\section*{Charge-exchange ion energy distribution in a linear-field sheath}

An ion that exchanges its charge inside the sheath is replaced by a new ion at rest. The new ion can gain energy only from the potential drop that still lies ahead of it. The energy at the wafer therefore records where the arriving ion last started, and the distribution of starting points fixes the energy distribution.

\subsection*{Premises and conventions}

The coordinate $x$ runs from the sheath edge at $x=0$ to the wafer at $x=L$, and $e>0$ is the elementary charge. The model rests on these premises.

\begin{enumerate}
\item The sheath is planar and constant in time. Its potential, measured from the sheath edge, is
\begin{equation}
\phi(x)=-V_0\left(\frac{x}{L}\right)^2,\qquad V_0>0 .
\end{equation}
\item Ions are singly charged. They enter along $+x$ with energy $E_{\mathrm{in}}>0$, and the limit $E_{\mathrm{in}}/(eV_0)\to 0$ is taken.
\item Resonant charge exchange with the parent gas is the only collision process. Each event removes the moving ion and creates an identical ion at rest at the same place.
\item The gas is at rest with uniform number density $n_g$, and the exchange cross-section $\sigma$ does not depend on energy. The mean free path $\lambda=1/(n_g\sigma)$ is then constant.
\item The ion flow is steady, and no ions are produced by ionization within the sheath.
\end{enumerate}

The dimensionless quantities are
\begin{equation}
a=\frac{L}{\lambda},\qquad s=\frac{x}{L},\qquad u=\frac{E}{eV_0},
\end{equation}
where $E$ is the kinetic energy at the wafer. The distribution $f(u)$ is weighted by flux: $f(u)\,du$ is the fraction of ions striking the wafer with scaled energy in $du$. A delta function at $u=1$ is counted with its full weight in integrals over $0\le u\le 1$.

\subsection*{Step 1: energy from the starting point}

The field follows from the potential:
\begin{equation}
\mathcal{E}(x)=-\frac{d\phi}{dx}=\frac{2V_0x}{L^2}.
\end{equation}
It is linear in $x$ and points towards the wafer for $x>0$. An ion created at rest at $x>0$ therefore moves towards the wafer. If it has no further exchange, it arrives with the energy
\begin{equation}
E=e\int_x^L\frac{2V_0x'}{L^2}\,dx'
=eV_0\left(1-\frac{x^2}{L^2}\right),
\end{equation}
or, in scaled form,
\begin{equation}
u=1-s^2,\qquad s=\sqrt{1-u}.
\label{eq:map}
\end{equation}
The positive root applies because $0\le s\le1$. An ion that crosses the whole sheath without an exchange arrives with $u=1+E_{\mathrm{in}}/(eV_0)$, which tends to $u=1$. The positive entry energy is needed because the field vanishes at $x=0$.

The force has no component parallel to the wafer, and neither entering nor newly created ions have velocity in that direction. Every ion in this model thus arrives at normal incidence.

\subsection*{Step 2: distribution of the last starting point}

Let $\Gamma$ be the ion flux towards the wafer. No ion moves backwards, and an exchange leaves the number of ions unchanged. With steady flow and no ionization, continuity gives $d\Gamma/dx=0$.

An ion crossing a layer of thickness $dx$ has exchange probability $n_g\sigma\,dx=dx/\lambda$, whatever its speed. The number of new ions created in the layer per unit area and time is therefore
\begin{equation}
\Gamma\,\frac{dx}{\lambda}.
\end{equation}
This count includes ions created after any number of earlier exchanges.

Let $S(y)$ be the probability that a new ion travels a distance $y$ without another exchange. The same collision probability gives
\begin{equation}
\frac{dS}{dy}=-\frac{S}{\lambda},\qquad S(0)=1
\quad\Longrightarrow\quad S(y)=e^{-y/\lambda}.
\end{equation}
An ion created at $x$ has the distance $L-x$ left to travel. Multiplying its creation rate by its survival probability and dividing by $\Gamma$ gives the fraction of the wafer flux that last started in $dx$:
\begin{equation}
\frac{dx}{\lambda}\,e^{-(L-x)/\lambda}=a\,e^{-a(1-s)}\,ds .
\label{eq:start}
\end{equation}
The fraction that crosses the entire sheath without an exchange is $S(L)=e^{-a}$. The two groups account for the whole flux:
\begin{equation}
\int_0^1 a\,e^{-a(1-s)}\,ds+e^{-a}
=(1-e^{-a})+e^{-a}=1 .
\end{equation}

\subsection*{Step 3: energy distribution}

By Eq.~\eqref{eq:map}, a late start means a low energy. For $0\le u<1$, the fraction $P(u)$ of ions arriving with scaled energy at most $u$ is the fraction that last started between $s=\sqrt{1-u}$ and $s=1$:
\begin{equation}
P(u)=\int_{\sqrt{1-u}}^1 a\,e^{-a(1-s)}\,ds
=1-e^{-a(1-\sqrt{1-u})}.
\label{eq:cdf}
\end{equation}
Since
\begin{equation}
\frac{d}{du}\left(1-\sqrt{1-u}\right)=\frac{1}{2\sqrt{1-u}},
\end{equation}
differentiating $P$ gives the continuous part of the distribution,
\begin{equation}
f_c(u)=\frac{a}{2\sqrt{1-u}}\,e^{-a(1-\sqrt{1-u})}.
\end{equation}
As $u\to1$ from below, $P(u)\to1-e^{-a}$. The missing fraction $e^{-a}$ is the flux without any exchange, which sits at $u=1$. The complete distribution is
\begin{equation}
\boxed{
f(u)=\frac{a}{2}(1-u)^{-1/2}
e^{-a(1-\sqrt{1-u})}
+e^{-a}\,\delta(u-1),\qquad 0\le u\le1 .}
\label{eq:result}
\end{equation}
The distribution per unit energy is $f(E/eV_0)/(eV_0)$.

\subsection*{Step 4: shape and mean energy}

At the low-energy end, $f_c(0)=a/2$. Near $u=1$, $f_c$ grows as $(a/2)e^{-a}(1-u)^{-1/2}$. This singularity is integrable. It arises because $|du/ds|=2s$ vanishes at the sheath edge, so starting points near the edge are compressed into a narrow energy interval.

To find the behaviour in between, write $f_c=(a/2)s^{-1}e^{-a(1-s)}$. Then
\begin{equation}
\frac{d\ln f_c}{ds}=a-\frac1s,\qquad
\frac{d^2\ln f_c}{ds^2}=\frac1{s^2}>0 .
\end{equation}
For $a>1$, the continuous part has a minimum at $s=1/a$, which corresponds to
\begin{equation}
u_{\min}=1-\frac1{a^2}.
\label{eq:min}
\end{equation}
For $a\le1$, the first derivative is negative throughout $0<s<1$. Because $u$ falls as $s$ rises, $f_c$ then increases with energy over the whole interval.

Step 4 is illustrated by plotting the continuous part $f_c(u)$ for $a=1/2$, 1, 2 and 3, without the delta function at $u=1$. The curves for $a=1/2$ and $a=1$ rise over the whole range shown, while those for $a=2$ and $a=3$ first fall to a minimum, at $u=3/4$ and $u=8/9$. All four turn steeply upwards near $u=1$, where the plot stops just short of the singularity.

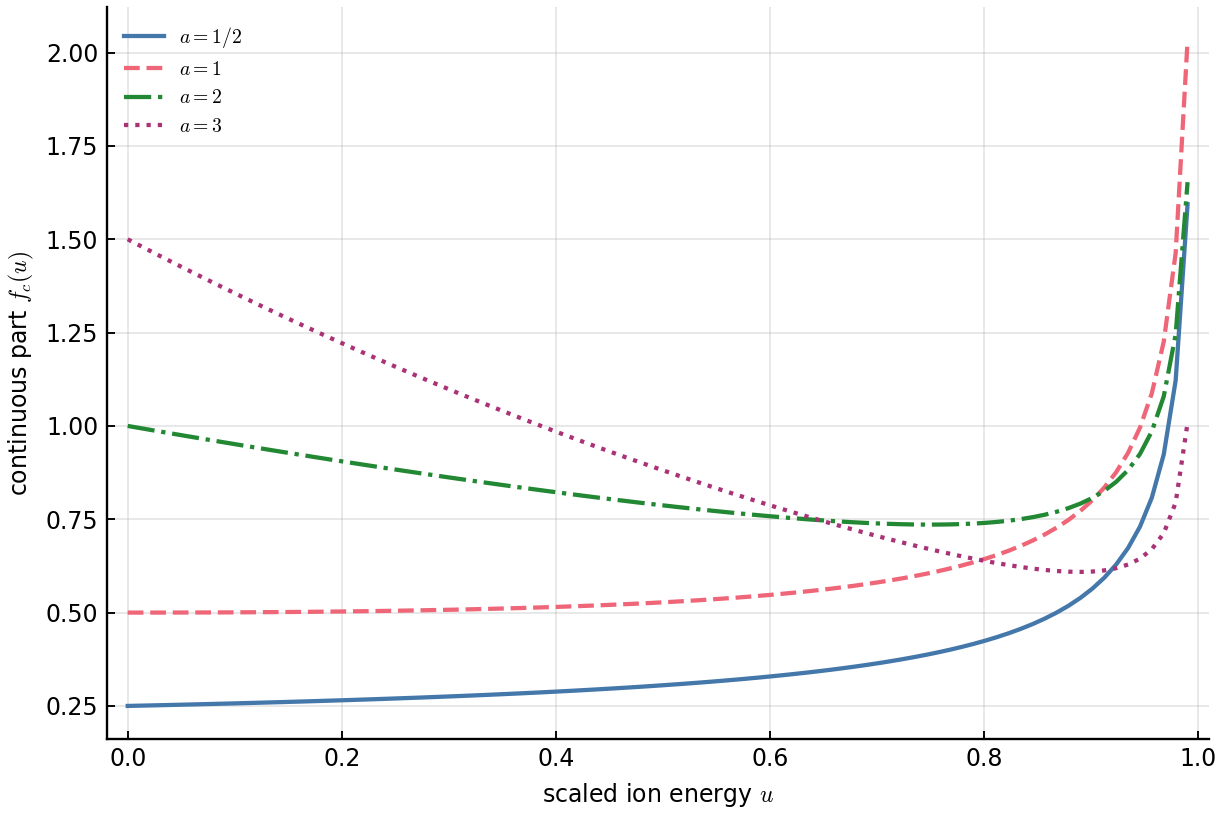

The mean of a variable confined to $[0,1]$ is the integral of the probability that it exceeds $u$. Equation~\eqref{eq:cdf} and the substitution $u=1-s^2$ give
\begin{align}
\langle u\rangle
&=\int_0^1[1-P(u)]\,du
=2\int_0^1 s\,e^{-a(1-s)}\,ds \nonumber\\
&=2\left[\frac{s}{a}e^{-a(1-s)}\right]_0^1
-\frac2a\int_0^1e^{-a(1-s)}\,ds \nonumber\\
&=\frac2a-\frac{2(1-e^{-a})}{a^2}.
\label{eq:mean}
\end{align}
As $a\to0$, $\langle u\rangle\to1$, so the ions arrive with the full sheath energy. As $a\to\infty$, $a\langle u\rangle\to2$. The mean energy then approaches $2eV_0\lambda/L=e\,\mathcal{E}(L)\,\lambda$, which is the energy gained over one mean free path in the field at the wafer.

\subsection*{Numerical illustration: Xe$^+$ in xenon}

Consider a model sheath in a capacitive reactor with xenon as the process gas at 20 mTorr. The assumed parameters are a gas temperature $T_g$ of 300 K, an exchange cross-section $\sigma$ of 0.5 nm$^2$, a sheath thickness $L$ of 5 mm and a sheath voltage $V_0$ of 200 V. The sheath is held constant in time, as the premises require.

The ideal-gas law $n_g=p/(k_BT_g)$ gives
\begin{equation}
\lambda=\frac{k_BT_g}{p\,\sigma}=3.11\ \mathrm{mm},
\qquad a=\frac{L}{\lambda}=1.61.
\end{equation}
The differences of $P(u)$ between successive quarters of the energy range give the fractions of the wafer flux below. The last row is the delta-function term.

\begin{center}
\begin{tabular}{lc}
\hline
Ion energy (eV) & Fraction of flux \\
\hline
0 to 50.0 & 0.194 \\
50.0 to 100.0 & 0.182 \\
100.0 to 150.0 & 0.177 \\
150.0 to 200.0, after exchange & 0.247 \\
200.0, without exchange & 0.200 \\
\hline
\end{tabular}
\end{center}

Here $a>1$, so Eq.~\eqref{eq:min} applies and places the minimum of the continuous part at 123 eV. Equation~\eqref{eq:mean} gives a mean ion energy of 125 eV at the wafer. These values belong to the model sheath with the assumed parameters.